# Choosing test points from rate curves

A heated oxide switch runs away above a threshold voltage $V_c$; below it, thermal noise can still trigger switching. The curves come from a one-temperature model near threshold, with round parameters not fitted to a device. Follow the blue dashed curve towards the dotted line from the left. Does switching really stall there, or does the formula fail?

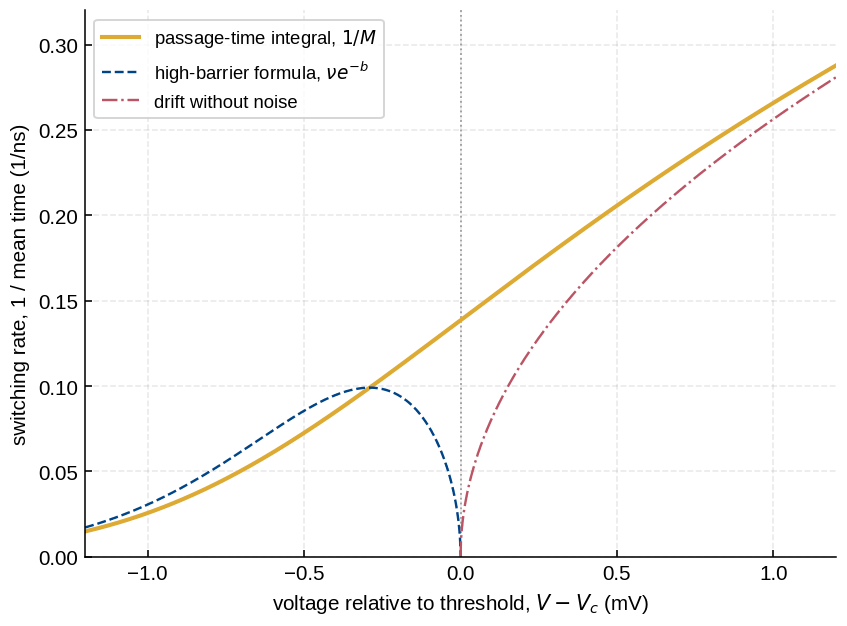

**1. Ask what each curve assumes.** Blue is $\nu e^{-b}$: $\nu$ is the attempt rate and $b$ the barrier divided by the noise strength. It needs $b\gg1$, but at its peak $b$ is only $1/3$. Yellow, the inverse of the mean passage time $M$, needs no high barrier.

**2. Reject the uninformative voltage.** Find where yellow and blue cross. A simulation there would give the same mean time under either explanation.

**3. Go where they separate.** At −0.1 mV, blue reads about 0.075 per ns and yellow about 0.125. Invert them: 13 ns against 8 ns.

**4. Size the test.** Simulate noisy trajectories from far on the cool side to far beyond runaway. If individual times scatter by as much as their mean, 100 runs fix it to $1/\sqrt{100}=10\%$, enough to separate the two.

**5. Add a trend.** Repeat at the crossing. Moving from there to −0.1 mV, a real stall lengthens the mean time; a failed formula leaves it free to shorten, as yellow predicts.